AHARONOV-BOHM AND COULOMB-DOMINATED INTERFERENCE IN A QUANTUM HALL FABRY-PEROT CAVITY

1. System, signs, statement

Cavity: a two-dimensional electron gas in GaAs between two quantum point contacts, in a perpendicular field of magnitude B. A grounded ohmic contact sits at its centre.

Channels: ν_in Landau levels (spin counted) are filled inside. The outer f_T = ν_in − 1 edge channels pass both point contacts with full transmission. The innermost channel is weakly backscattered at each point contact and interferes.

Units and signs:
- e > 0, φ₀ = h/e. Electron numbers n carry charge −e n.
- A is the reference area of the interfering channel, set by the gates. φ = BA/φ₀.
- A_I is the area it actually encloses. Phases are counted positive with enclosed flux, so θ/2π = B A_I/φ₀. Constant scattering phases are dropped.

Edge charge. One Landau level ends at the interfering channel. Moving that edge from A to A_I adds n_I = B(A_I − A)/φ₀ electrons. Hence

  θ/2π = φ + n_I.  (1)

Island charge. Filling ν_in levels up to the line A takes ν_in φ electrons. Localized electrons or holes change this by an integer. Orbitals under the central contact are empty; they are a whole number and are counted negatively in the same integer N_L. So the full area A enters φ, in spite of the contact. With q the number of electrons that neutralizes the background and gate charge,

  n_L = N_L + ν_in φ − q.  (2)

Constant offsets in the orbital count are absorbed in q.

Role of the contact. It is a screening electrode and a reservoir. A tunnel barrier with conductance far below e²/h separates it from the localized states, so N_L is taken as an integer. Contact and leads share one electrochemical potential.

Signal. With backscattering amplitudes r₁ and r₂, lowest order gives the reflection probability |r₁ + r₂ exp(iθ)|². Its oscillating part is proportional to cos θ. N_L is taken as constant during one transit, so the measured signal is the real part of S = ⟨exp(iθ)⟩, averaged over N_L.

Energy of the two charges:

  E = K_I n_I²/2 + K_IL n_I n_L + K_L n_L²/2, with K_I > 0 and K_I K_L > K_IL².  (3)

Write r = K_IL/K_I, with 0 ≤ r ≤ 1.

To be shown:
(a) θ/2π = φ − r (N_L + ν_in φ − q).
(b) For r < 1/2 (AB regime) the strongest harmonic of S has phase 2πφ and field period φ₀/A.
(c) For r > 1/2 (CD regime) the strongest harmonic has phase 2π(q − f_T φ) and field period φ₀/(f_T A), for f_T ≥ 1. At r = 1, the extreme CD regime, it is the whole signal.
(d) In the plane of gate voltage and field, the stripes of (b) and (c) have slopes of opposite sign, for a gate that moves the boundary of a neutral cavity.

2. Route 1: minimum energy and a Fourier series at T = 0

Step 1, the edge. n_I is continuous, because the interfering channel is open to the leads. At fixed N_L,

  ∂E/∂n_I = K_I n_I + K_IL n_L = 0, so n_I = −r n_L.

The second derivative K_I is positive, so this is the minimum. Put it into (1), with n_L from (2):

  θ/2π = φ − r (N_L + ν_in φ − q).  (4)

This is (a).

Step 2, the island. Insert n_I = −r n_L into (3):

  E_min = K′ n_L²/2, K′ = K_L − K_IL²/K_I > 0.  (5)

Define g = q − ν_in φ, so that n_L = N_L − g. At T = 0 the integer N_L is the one nearest to g. Then x = N_L − g lies between −1/2 and 1/2, and it is a sawtooth in g with period 1.

Step 3, winding. Between jumps θ/2π changes at the rate 1 − r ν_in per unit of φ. Raising φ by 1 lowers g by ν_in, so N_L drops by one ν_in times. Each drop adds r to θ/2π. The sum is

  (1 − r ν_in) + r ν_in = 1.

A phase is defined up to whole turns, so each jump may equally be counted as r − 1. The sum is then

  (1 − r ν_in) + (r − 1) ν_in = 1 − ν_in = −f_T.

For r < 1/2 the jump r is the smaller one in magnitude; for r > 1/2 the jump r − 1 is. The Fourier series turns this counting into amplitudes.

Step 4, harmonics. From (4), exp(iθ) = exp(2πiφ) exp(−2πi r x). The second factor has period 1 in g:

  exp(−2πi r x) = Σ_m a_m exp(−2πi m g).

With g = N_L − x, the coefficient is an integral over one tooth:

  a_m = ∫ from −1/2 to 1/2 of exp[−2πi (r + m) x] dx = sin[π(r + m)] / [π(r + m)].  (6)

The phase of harmonic m, divided by 2π, is

  φ − m g = (1 + m ν_in) φ − m q.  (7)

Step 5, the strongest harmonic. For 0 < r < 1, |sin π(r + m)| is the same for all m. So |a_m| is proportional to 1/|r + m|.
- r < 1/2: |r + m| is smallest at m = 0. Phase/2π = φ. One period is Δφ = 1, that is ΔB = φ₀/A.
- r > 1/2: |r + m| is smallest at m = −1. Phase/2π = (1 − ν_in) φ + q = q − f_T φ. One period is ΔB = φ₀/(f_T A).
- The ratio of the two is a₋₁/a₀ = r/(1 − r), which equals 1 at r = 1/2.

End points: at r = 0 all coefficients except a₀ = 1 vanish. At r = 1 all except a₋₁ = 1 vanish. The second case can be read from (4) directly: θ/2π = q − f_T φ − N_L, and the integer drops out of exp(iθ).

This proves (b) and (c) at T = 0.

The plot below shows the magnitudes |a_m| from (6) against r at T = 0, for m = 0, −1, 1 and −2. The AB harmonic m = 0 and the CD harmonic m = −1 cross at r = 1/2, and the other two stay below the stronger of them throughout. Towards r = 0 and r = 1 only one harmonic survives.

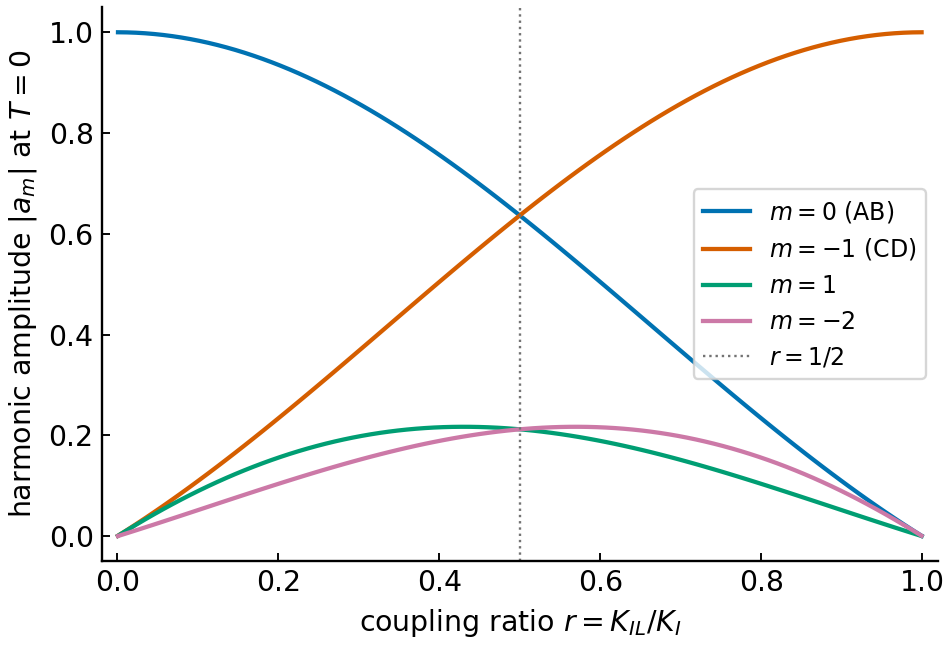

Step 6, stripes. Let V be the gate voltage, with dA/dV > 0. Define β = (B/φ₀) dA/dV and γ = dq/dV. Then dφ = (A/φ₀) dB + β dV.

AB: constant phase means dφ = 0, so

  dB/dV = −φ₀ β/A = −(B/A) dA/dV.  (8)

CD: constant phase means γ dV − f_T dφ = 0, so

  dB/dV = φ₀ (γ − f_T β)/(f_T A).  (9)

If the gate moves the boundary while the cavity stays neutral at filling ν_in, then γ = ν_in β. Since ν_in − f_T = 1, (9) becomes

  dB/dV = +φ₀ β/(f_T A) = +(B/(f_T A)) dA/dV.  (10)

The signs of (8) and (10) are opposite. This is (d).

3. Route 2: node equations and a thermal average

No energy is minimized here. The charges follow from circuit laws, and N_L is thermally distributed at any T > 0.

Step 1, the circuit. Node I is the interfering edge, node L the island. C_x joins them. C_I and C_L join each node to ground, which includes gates, leads and the fully transmitted channels. The central contact adds its own part C_c:

  C_L = C_0 + C_c.

With node potentials U measured from neutrality,

  −e n_I = (C_I + C_x) U_I − C_x U_L,
  −e n_L = (C_L + C_x) U_L − C_x U_I.

The edge is open to the grounded leads, so U_I = 0. Divide the first equation by the second:

  n_I = −r n_L, r = C_x/(C_L + C_x).  (11)

With (1) and (2) this is again (a). The ratio agrees with the definition r = K_IL/K_I, because the K matrix of a capacitor network is e² times the inverse capacitance matrix. Its entries are

  K_I = e²(C_L + C_x)/D, K_IL = e² C_x/D, D = C_I C_L + C_I C_x + C_L C_x.

Consequence for the contact: raising C_c lowers r. The AB condition r < 1/2 reads C_0 + C_c > C_x. The extreme CD regime is the limit C_L → 0.

Step 2, weights. Charge that enters the edge does so at U_I = 0 and costs no work. Charging the island costs

  W = e² n_L²/[2(C_L + C_x)] = K′ n_L²/2, K′ = e²/(C_L + C_x).  (12)

With τ = k_B T/K′ and g = q − ν_in φ, the probability of N_L is exp[−(N_L − g)²/2τ]/Z(g), where

  Z(g) = Σ_N exp[−(N − g)²/2τ].

Step 3, unfolding. The signal is S = exp(2πiφ) Σ_m a_m exp(−2πi m g), with

  a_m = ∫ from 0 to 1 dg exp(2πi m g) Σ_N exp[−(N − g)²/2τ − 2πi r (N − g)]/Z(g).

Set x = N − g. Z is even and has period 1, so Z(g) = Z(x). The sum over N joins the unit intervals into the whole line:

  a_m = 𝒜(r + m), 𝒜(s) = ∫ from −∞ to ∞ of p(x) exp(2πi s x) dx,  (13)
  p(x) = exp(−x²/2τ)/Z(x) = 1/Σ_N exp[(N x − N²/2)/τ].

The sign in the exponent is free because p is even.

Step 4, contour. The last form shows that p has the imaginary period 2πiτ. By Jacobi's triple product, its poles in the strip 0 < Im x < 2πτ are simple and lie at

  x_N = N + 1/2 + iπτ.

Integrate p(x) exp(2πi s x) round the rectangle between Im x = 0 and Im x = 2πτ, with vertical sides at Re x = ±M, M an integer. On these sides Z has no zero and p falls as exp(−M²/2τ), so they drop out for M → ∞. With residues ρ_N of p,

  𝒜(s) [1 − exp(−4π²τ s)] = 2πi Σ_N ρ_N exp[2πi s (N + 1/2)] exp(−2π²τ s).

Multiply by exp(2π²τ s):

  2 sinh(2π²τ s) 𝒜(s) = 2πi Σ_N ρ_N exp[2πi s (N + 1/2)].

The right side changes sign under s → s + 1. So does the left side, and therefore, for 0 < r < 1,

  a_m = (−1)^m a₀ sinh(2π²τ r)/sinh[2π²τ (r + m)].  (14)

a₀ is not zero. Otherwise all a_m would vanish, and with them the numerator Σ_N exp[−(N − g)²/2τ − 2πi r (N − g)] for every g. But the mean of that numerator over g is √(2πτ) exp(−2π²τ r²) > 0.

Step 5, reading the result. By (14), |a_m| is largest where |r + m| is smallest. For r < 1/2 that is m = 0, for r > 1/2 it is m = −1, at every T > 0. The ratio is

  a₋₁/a₀ = sinh(2π²τ r)/sinh[2π²τ (1 − r)],  (15)

which tends to r/(1 − r) for τ → 0, the value of Route 1.

The two phases follow from the factors exp(2πiφ) exp(−2πi m g).
- m = 0: the factor is exp(2πiφ). Each added flux quantum gives one turn, so the field period is φ₀/A.
- m = −1: the factor is exp[2πi(φ + g)], with φ + g = q − f_T φ. Each added flux quantum gives f_T turns backwards, so the field period is φ₀/(f_T A).
- r = 1: (11) gives n_I + n_L = 0, so the edge cancels the island charge. Then θ/2π = φ − n_L = q − f_T φ − N_L, and N_L drops out for each member of the average. The second harmonic is the whole signal.

Step 6, stripes from steps. Take small steps at fixed B or fixed V, with γ = ν_in β as before.
- AB: one forward turn needs ΔB = φ₀/A or ΔV = 1/β. Both raise the phase. To hold it, a positive gate step must be paired with a negative field step: slope −φ₀β/A.
- CD: one backward turn needs ΔB = φ₀/(f_T A). The gate changes the phase by γ − f_T β = β turns per unit of V, so ΔV = 1/β gives one forward turn. To hold the phase, both steps are positive: slope +φ₀β/(f_T A).

This gives (d) again.

4. Numbers for a model cavity

Conditions: ν_in = 3, so f_T = 2.00; B = 3 T; temperature 0.2 K.

Geometry: the reference path is a square of assumed side 3000 nm, so φ = 6530. The side grows by an assumed 80 nm per volt of gate voltage.

Capacitances: each is written ε_r ε₀ λ with an assumed length λ. The lengths are 4000 nm for C_x, 1000 nm for C_0 and 7000 nm for C_c. The model uses ε_r = 12.87, the compiled static dielectric constant of GaAs at 300 K (Rakita 2019).

With the central contact:
  r = 0.333, K′ = 0.117 meV
  a₋₁/a₀ = 0.332 at the stated temperature, 0.500 at T = 0
  AB regime: field period 4.60 × 10⁻⁴ T, stripe slope −0.160 T/V

Same cavity with C_c = 0:
  r = 0.800, K′ = 0.281 meV
  a₋₁/a₀ = 4.61 at the stated temperature, 4.00 at T = 0
  CD regime: field period 2.30 × 10⁻⁴ T, stripe slope 0.0800 T/V

In this model the contact moves r from above 1/2 to below it. The strongest harmonic changes, and its stripes reverse their slope.

Two special fillings:
- ν_in = 2, f_T = 1: both field periods equal φ₀/A. The sign of the slope still separates the regimes.
- ν_in = 1, f_T = 0: the CD phase is 2πq. It does not depend on B, so the stripes are parallel to the field axis.

5. What each route assumes

Both routes:
- Weak backscattering at both point contacts, lowest order, with one phase θ for all interfering electrons.
- Integer filling ν_in inside, with one Landau level ending at the interfering edge.
- N_L is an integer, constant during a transit, and in equilibrium with grounded reservoirs.
- 0 ≤ r ≤ 1.
- For the opposite slopes: f_T ≥ 1 and γ = ν_in β. By (9), the weaker condition γ > f_T β with β > 0 is enough for the signs.

Route 1:
- A quadratic energy with K_I > 0 and K_I K_L > K_IL². The K's need not come from capacitors.
- T = 0: both n_I and N_L sit at the minimum.

Route 2:
- The K's come from a linear capacitor network with the edge at U_I = 0. For non-negative capacitances with C_L + C_x > 0, (11) gives 0 ≤ r ≤ 1 without a further premise.
- T > 0: N_L follows the Boltzmann distribution, while n_I takes the value set by the node equations for each N_L.